# Voltage probe and dephasing probe at finite temperature: comments in the margin

**Premises and notation.** Independent electrons cross a static, phase-coherent conductor with three terminals. Terminals 1 and 2 carry the measured current, and $p$ is the probe. $T_{ab}(E)$ is the transmission from $b$ to $a$ at energy $E$, summed over channels, for one spin direction. Both spin directions are equivalent, which gives a factor 2. Reservoirs 1 and 2 are at temperature $T$, with chemical potentials $\mu_1$ and $\mu_2$ close to $\mu$. Write $\Delta\mu=\mu_1-\mu_2$.

The particle current leaving reservoir $a$ is $J_a$. Current and voltage are both counted in the direction of electron motion, so the two signs of the charge cancel and

$$G=\frac{e^2J_1}{\Delta\mu}\qquad\text{with } J_p=0,\ \Delta\mu\to0 .$$

The thermal average of a function $X(E)$ is

$$\langle X\rangle=\int X(E)\left(-\frac{\partial f_0}{\partial E}\right)dE=\int_{-\infty}^{\infty}\frac{X(\mu+kT\,x)}{4\cosh^2(x/2)}\,dx ,\qquad x=\frac{E-\mu}{kT},$$

where $f_0$ is the Fermi function at $\mu$ and $T$. The weight is positive, even in $x$, and integrates to 1.

## 1. Beside "the current is a sum of differences $f_a-f_b$"

Counting electrons that leave and arrive gives

$$J_a=\frac2h\int\sum_{b\ne a}\left[T_{ba}f_a-T_{ab}f_b\right]dE .$$

Unitarity of the scattering matrix makes the total transmission out of a terminal equal to the total transmission into it, $\sum_{b\neq a}T_{ba}=\sum_{b\neq a}T_{ab}$. The factor of $f_a$ can therefore be rewritten, and

$$J_a=\frac2h\int\sum_{b\ne a}T_{ab}\,(f_a-f_b)\,dE .$$

This step does not use time-reversal symmetry.

## 2. Beside "the probe draws no current"

The phrase covers two different conditions.

**Dephasing probe.** The integrand of $J_p$ vanishes at each energy:

$$T_{p1}(f_p-f_1)+T_{p2}(f_p-f_2)=0\quad\Rightarrow\quad f_p(E)=\frac{T_{p1}f_1+T_{p2}f_2}{T_{p1}+T_{p2}} .$$

This is a weighted mean of $f_1$ and $f_2$, so it lies between them and is an admissible occupation. It need not be a Fermi function. Subtracting it from $f_1$ gives

$$f_1-f_p=\frac{T_{p2}}{T_{p1}+T_{p2}}\,(f_1-f_2).$$

Insert this in $J_1$ and use $f_1-f_2=(-\partial f_0/\partial E)\,\Delta\mu$ to first order:

$$G_{\rm deph}=\frac{2e^2}{h}\left[\langle T_{12}\rangle+\left\langle\frac{T_{1p}T_{p2}}{T_{p1}+T_{p2}}\right\rangle\right].$$

**Voltage probe.** Here $f_p$ is a Fermi function with the fixed temperature $T$ and an adjustable $\mu_p$, and the integral $J_p$ vanishes. To first order $f_p-f_a=(-\partial f_0/\partial E)(\mu_p-\mu_a)$, so

$$\langle T_{p1}\rangle(\mu_p-\mu_1)+\langle T_{p2}\rangle(\mu_p-\mu_2)=0\quad\Rightarrow\quad \mu_1-\mu_p=\frac{\langle T_{p2}\rangle}{\langle T_{p1}\rangle+\langle T_{p2}\rangle}\,\Delta\mu .$$

The same insertion in $J_1$ gives

$$G_{\rm volt}=\frac{2e^2}{h}\left[\langle T_{12}\rangle+\frac{\langle T_{1p}\rangle\langle T_{p2}\rangle}{\langle T_{p1}\rangle+\langle T_{p2}\rangle}\right].$$

The algebra is the same in both cases. The order of the two operations differs: the dephasing probe is eliminated before the thermal average, the voltage probe after it.

## 3. Beside "at $B=0$"

Without a magnetic field, time-reversal symmetry gives $T_{ab}=T_{ba}$. Write

$$T_1=T_{1p}=T_{p1},\qquad T_2=T_{2p}=T_{p2},\qquad S=T_1+T_2 .$$

The direct term $\langle T_{12}\rangle$ is common to both conductances. The comparison is then between the probe terms

$$K_{\rm deph}=\left\langle\frac{T_1T_2}{T_1+T_2}\right\rangle,\qquad K_{\rm volt}=\frac{\langle T_1\rangle\langle T_2\rangle}{\langle T_1\rangle+\langle T_2\rangle}.$$

Where $S=0$ the first integrand is set to 0, since no electron reaches the probe there. It is assumed that $\langle S\rangle>0$.

## 4. Beside "it follows that $G_{\rm volt}\ge G_{\rm deph}$"

The missing step is a completed square. Let $\lambda$ be any real number and let $r=T_2/S$ at an energy with $S>0$. Expanding,

$$T_1\lambda^2+T_2(1-\lambda)^2=S\lambda^2-2T_2\lambda+T_2=S(\lambda-r)^2+T_2-\frac{T_2^2}{S},$$

and $T_2-T_2^2/S=T_1T_2/S$. Hence

$$T_1\lambda^2+T_2(1-\lambda)^2=\frac{T_1T_2}{T_1+T_2}+S(\lambda-r)^2 .\tag{A}$$

Now take for $\lambda$ the energy-independent value set by the voltage probe,

$$\lambda_0=\frac{\mu_1-\mu_p}{\Delta\mu}=\frac{\langle T_2\rangle}{\langle T_1\rangle+\langle T_2\rangle}.$$

Since $\lambda_0$ is a constant, the average of the left side of (A) is

$$\langle T_1\rangle\lambda_0^2+\langle T_2\rangle(1-\lambda_0)^2=\frac{\langle T_1\rangle\langle T_2\rangle^2+\langle T_2\rangle\langle T_1\rangle^2}{(\langle T_1\rangle+\langle T_2\rangle)^2}=K_{\rm volt}.$$

The average of the right side is $K_{\rm deph}$ plus a non-negative term. Therefore

$$\boxed{\,G_{\rm volt}-G_{\rm deph}=\frac{2e^2}{h}\left\langle S\,(r-\lambda_0)^2\right\rangle\ \ge 0\,}\tag{B}$$

The two fractions have a direct meaning. At energy $E$ the dephasing probe sets $f_1-f_p$ to the fraction $r(E)$ of $f_1-f_2$. The voltage probe sets it to $\lambda_0$ at all energies. Because $\lambda_0=\langle Sr\rangle/\langle S\rangle$, the difference in (B) is $\langle S\rangle$ times the $S$-weighted variance of $r$.

Equality at $kT>0$ thus requires $r$, and with it the ratio $T_1/T_2$, to be independent of energy wherever $S>0$, apart from sets of zero measure. Transmissions that vary with energy in the same proportion give no difference.

## 5. Beside "the two probes agree as $kT\to0$"

Let $T_1$ and $T_2$ be bounded, and smooth near $\mu$, with $S(\mu)>0$. The thermal weight contracts to $E=\mu$, and both probe terms tend to $T_1T_2/(T_1+T_2)$ at $\mu$.

The rate follows from (B). The weight is even, so $\lambda_0=r(\mu)+O((kT)^2)$, while $r(E)-r(\mu)=r'(\mu)\,kT\,x+O((kT)^2)$. With $\langle x^2\rangle=\pi^2/3$,

$$G_{\rm volt}-G_{\rm deph}=\frac{2e^2}{h}\,\frac{\pi^2}{3}\,(kT)^2\,S(\mu)\,[r'(\mu)]^2+O((kT)^4).\tag{C}$$

The cubic term is absent because it multiplies an odd moment of an even weight.

## 6. Beside "at fixed probe temperature"

A third probe adjusts both $\mu_p$ and its temperature $T+\delta T$, so that its particle current and its heat current both vanish. To first order,

$$f_p-f_0=\left(-\frac{\partial f_0}{\partial E}\right)\left[\mu_p-\mu+(E-\mu)\frac{\delta T}{T}\right].$$

Hence $f_1-f_p=(-\partial f_0/\partial E)\,\Delta\mu\,\lambda(E)$ with $\lambda$ linear in $x$. The spectral current leaving the probe is proportional to

$$-T_1\lambda+T_2(1-\lambda)=T_2-S\lambda ,$$

so the two conditions are

$$\langle T_2-S\lambda\rangle=0,\qquad \langle x\,(T_2-S\lambda)\rangle=0 .$$

To solve them, measure $x$ from its $S$-weighted mean $\bar x=\langle Sx\rangle/\langle S\rangle$ and put $\lambda=\lambda_0+\eta\,(x-\bar x)$. The first condition holds for any $\eta$. The second gives

$$\eta=\frac q\sigma,\qquad q=\langle x\,(T_2-\lambda_0S)\rangle,\qquad \sigma=\langle Sx^2\rangle-\frac{\langle Sx\rangle^2}{\langle S\rangle}.$$

Here $\sigma=\langle S(x-\bar x)^2\rangle$, which is positive when $S$ is continuous and not identically zero.

The probe term is $K_{\rm both}=\langle T_1\lambda\rangle$. To compare it with the others, set $\Phi[\lambda]=\langle T_1\lambda^2+T_2(1-\lambda)^2\rangle$. Expanding the square,

$$\Phi[\lambda]=\langle\lambda(S\lambda-T_2)\rangle+\langle T_2(1-\lambda)\rangle .$$

The first average vanishes, because $\lambda$ is a combination of 1 and $x$ and both conditions hold. The second equals $\langle T_1\lambda\rangle$ by the first condition. So $K_{\rm both}=\Phi[\lambda]$.

Expanding $\Phi[\lambda_0]$ about $\lambda$, the cross term vanishes for the same reason, which leaves $\Phi[\lambda_0]-\Phi[\lambda]=\langle S(\lambda_0-\lambda)^2\rangle=\eta^2\sigma$. Since $\Phi[\lambda_0]=K_{\rm volt}$,

$$K_{\rm both}=K_{\rm volt}-\frac{q^2}{\sigma}.\tag{D}$$

The average of (A) with this $\lambda(E)$ gives $K_{\rm both}\ge K_{\rm deph}$. The complete order is

$$G_{\rm deph}\le G_{\rm both}\le G_{\rm volt}.$$

The quantity $q$ is proportional to the heat current leaving the fixed-temperature voltage probe. Releasing the probe temperature lowers the conductance precisely when that heat current is nonzero.

## 7. Beside "the field is set to zero for simplicity"

The order of the conductances depends on the symmetry $T_{ab}=T_{ba}$. A scattering matrix with one channel per terminal and spin shows this.

Below $\mu$ let electrons circulate with $T_{21}=T_{p2}=T_{1p}=1$. Above $\mu$ let them circulate the other way, with $T_{12}=T_{p1}=T_{2p}=1$. All other transmissions vanish. Each matrix is a permutation, hence unitary, and neither is symmetric.

Each side of $\mu$ carries half the thermal weight. In the formulas of comment 2 the dephasing probe gives $\frac12+\frac12=1$ in units of $2e^2/h$. The voltage probe gives $\frac12+\frac14=\frac34$. The inequality is reversed.

## 8. Beside "consider a donor-bridge-acceptor junction"

Take three localized states in series in a semiconductor channel as a model system. "Donor" and "acceptor" name the end sites attached to terminals 1 and 2. The probe is attached to the bridge. The site energies are $\varepsilon_D,\varepsilon_B,\varepsilon_A$, and the real hopping elements are $t_D$ (donor-bridge) and $t_A$ (bridge-acceptor). The contacts have energy-independent broadenings $\Gamma_1,\Gamma_p,\Gamma_2$, with self-energies $-i\Gamma/2$. With

$$d_D=E-\varepsilon_D+\tfrac{i\Gamma_1}{2},\quad d_B=E-\varepsilon_B+\tfrac{i\Gamma_p}{2},\quad d_A=E-\varepsilon_A+\tfrac{i\Gamma_2}{2},$$

the retarded Green function is

$$\mathcal G=\begin{pmatrix}d_D&-t_D&0\\-t_D&d_B&-t_A\\0&-t_A&d_A\end{pmatrix}^{-1},\qquad D=d_Dd_Bd_A-t_D^2d_A-t_A^2d_D ,$$

where $D$ is the determinant of the matrix being inverted. The cofactors give

$$\mathcal G_{DB}=\frac{t_Dd_A}{D},\qquad \mathcal G_{AB}=\frac{t_Ad_D}{D},\qquad \mathcal G_{DA}=\frac{t_Dt_A}{D}.$$

The matrix is symmetric, so $T_{ab}=\Gamma_a\Gamma_b|\mathcal G_{ab}|^2$ is symmetric too, and

$$T_1=\frac{\Gamma_1\Gamma_pt_D^2|d_A|^2}{|D|^2},\qquad T_2=\frac{\Gamma_2\Gamma_pt_A^2|d_D|^2}{|D|^2},\qquad T_{12}=\frac{\Gamma_1\Gamma_2t_D^2t_A^2}{|D|^2}.$$

In the fraction $r$ the determinant cancels:

$$r(E)=\frac{\Gamma_2t_A^2|d_D|^2}{\Gamma_1t_D^2|d_A|^2+\Gamma_2t_A^2|d_D|^2}.$$

Neither $\varepsilon_B$ nor $\Gamma_p$ enters $r$. For nonzero hoppings and broadenings, $r$ is constant if and only if $|d_D|^2/|d_A|^2$ is constant. That ratio tends to 1 at large $|E|$, so the two quadratics must coincide, which means $\varepsilon_D=\varepsilon_A$ and $\Gamma_1=\Gamma_2$. In that case the probes agree at every temperature, even if $t_D\ne t_A$. Otherwise $G_{\rm volt}>G_{\rm deph}$ for every $kT>0$.

## 9. Numerical illustration

Count energies from the acceptor site, $\varepsilon_A=0$. The assumed model parameters are $\varepsilon_D=$ 50 meV, $\varepsilon_B=$ 30 meV, $\mu=$ 20 meV, $t_D=$ 20 meV, $t_A=$ 15 meV, $\Gamma_1=$ 20 meV, $\Gamma_2=$ 30 meV and $\Gamma_p=$ 10 meV. The temperature is 300 K, so $kT=$ 25.9 meV.

The thermal averages are $\langle T_{12}\rangle=$ 0.110, $\langle T_1\rangle=$ 0.180 and $\langle T_2\rangle=$ 0.144. They give $\lambda_0=$ 0.444. The dephasing fraction is $r=$ 0.913 at $E=\mu-kT$ and $r=$ 0.0408 at $E=\mu+kT$, on opposite sides of $\lambda_0$.

The energy $E$ is varied in the plot of $r(E)$, with the site energies, hoppings and broadenings fixed at the values above; the horizontal line is $\lambda_0$ at 300 K. The dephasing fraction is high near the acceptor level at $E=0$ and low near the donor level at 50 meV, while the voltage probe imposes the same fraction at all energies. Between the two marked energies $\mu\pm kT$, $r(E)$ falls through $\lambda_0$.

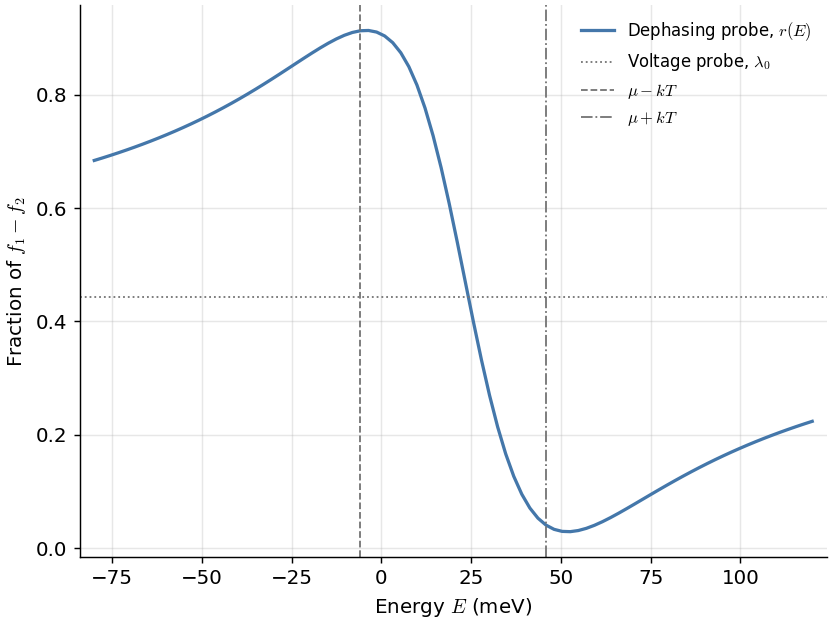

| Probe | Probe term | $G$ in units of $2e^2/h$ |
|---|---|---|
| Dephasing | 0.0461 | 0.156 |
| Zero particle and heat current | 0.0514 | 0.161 |
| Voltage, fixed temperature | 0.0799 | 0.190 |

The voltage-probe conductance exceeds the dephasing one by 21.7 percent.

The spectral current leaving the voltage probe is proportional to $S(r-\lambda_0)$. For $\Delta\mu>0$ it is positive at $\mu-kT$ and negative at $\mu+kT$: electrons enter the probe at the upper energy and leave it at the lower one. The heat integral is $q=$ −0.0829, and its negative sign means that, for $\Delta\mu>0$, net heat flows into the probe.

At 1 K, with all other parameters unchanged, the difference $G_{\rm volt}-G_{\rm deph}$ is 1.80 × 10⁻⁵ in units of $2e^2/h$. The leading term of (C) gives 1.80 × 10⁻⁵.